# Choosing a step when the error changes sign

A cubic force constant $\Phi$ is a third derivative of a crystal's energy with respect to atomic displacements. It can be estimated by moving two atoms by $\pm h$, computing four forces, and dividing their signed sum by $4h^2$. The estimate $D(h)$ has two errors. Truncation comes from higher derivatives of the energy, and noise comes from independent random errors of size $\sigma$ in the forces.

The curves show a dimensionless model of these errors for three force constants. They differ only in the coefficient $A$ of the leading truncation term.

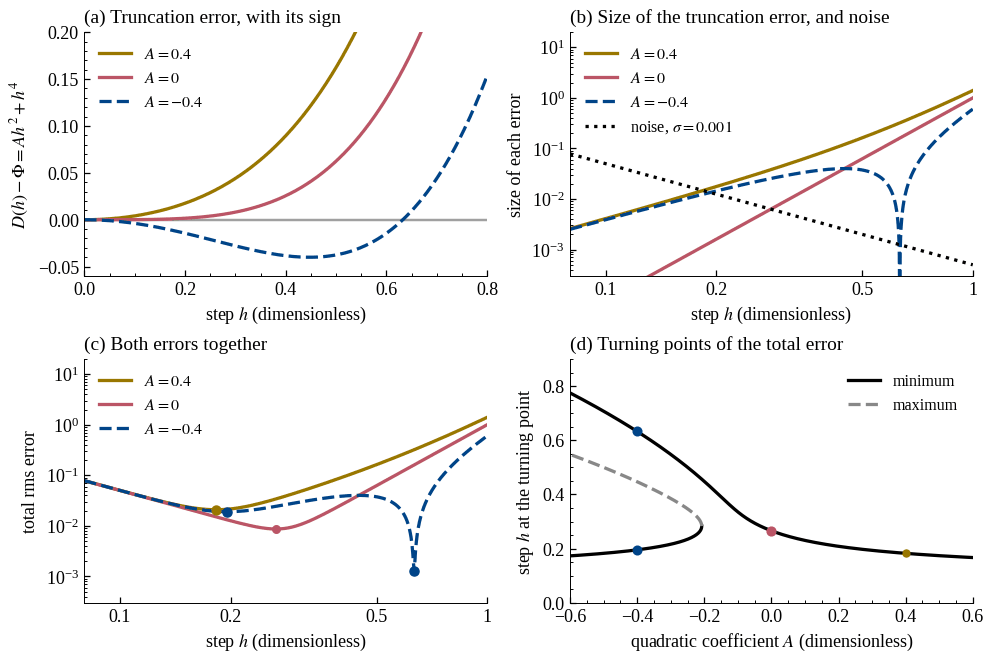

## Exercise

1. **Panel (a), truncation alone.** A student increases $h$ until $D(h)$ stops changing, then accepts the value. At which nonzero step does the blue constant pass this test, and how wrong is the accepted value?

2. **Panel (b), noise added.** Find the power of $h$ that the dotted line follows. Then predict the total rms error at the blue dip, using this panel alone.

3. **Panel (c), both together.** By what factor does the error differ between the two blue minima? How much of this gain survives if the step is 5% larger than the one at the dip?

4. **Panel (d), all values of $A$.** Another constant has $A=-0.1$. How many minima does its total error have, and at what step? Explain the difference from the blue constant by comparing truncation with noise.

## Solution

**1. A flat curve can be far from the right value.** The dashed curve is level at its lowest point, near $h=0.45$. There $D$ hardly responds to a small change of step, yet it lies about 0.04 below $\Phi$. This is the largest negative error on the curve. The two truncation terms have opposite signs, and at this step their slopes cancel. Their values cancel only further right, where the curve crosses the grey line.

**2. The noise sets the floor.** Between $h=0.1$ and $h=1$ the dotted line falls from about $5\times10^{-2}$ to $5\times10^{-4}$. A factor of 10 in step gives a factor of 100 in noise, so the noise varies as $h^{-2}$. This is the division by $h^2$ at work: the force errors keep their size while the divisor grows.

The blue dip is the zero crossing of panel (a), seen on a logarithmic scale. Truncation vanishes there, so the total error equals the noise. The dotted line at that step reads about $1.3\times10^{-3}$.

**3. The deep minimum is narrow.** The blue markers in panel (c) lie at about 0.019 and 0.0013, a factor of about 15.

For the 5% miss, use the truncation formula on the axis of panel (a). With $A=-0.4$ it vanishes at $h^2=0.4$. A step 5% larger has $h^2=0.4\times1.05^2=0.441$, and the truncation error becomes

$$h^2(h^2+A)=0.441\times0.041\approx0.018.$$

The noise, about 0.001, adds almost nothing when the squares are summed. The error is therefore back near that of the left-hand minimum, and almost the whole gain is lost. Using the deep minimum requires accurate knowledge of where the cancellation occurs. In a real crystal, terms beyond $h^4$, absent from this model, could also move it.

**4. Noise can bury the hump between two minima.** A vertical line at $A=-0.1$ in panel (d) meets the curves once, on a solid branch, at $h\approx0.34$. There is one minimum, although the truncation error still changes sign, at $h=\sqrt{0.1}\approx0.32$.

Two separate minima need a hump between them. The truncation error $Ah^2+h^4$ is most negative at $h^2=-A/2$, where its size is $A^2/4$. Compare this with the dotted line of panel (b):

| $A$ | step at the hump | truncation | noise |
|---|---|---|---|
| $-0.4$ | 0.45 | 0.04 | 0.0025 |
| $-0.1$ | 0.22 | 0.0025 | 0.01 |

For the blue constant, truncation is 16 times the noise, and the hump stands clear in panel (c). For $A=-0.1$ it is only a quarter of the noise, so the total error keeps falling through this region.

The grey dashed curve in panel (d) tracks the hump. Follow it to the right until it meets the lower solid branch: there the hump and the small-step minimum disappear together. A sign change in the truncation error gives a second minimum only for $A$ to the left of that meeting point.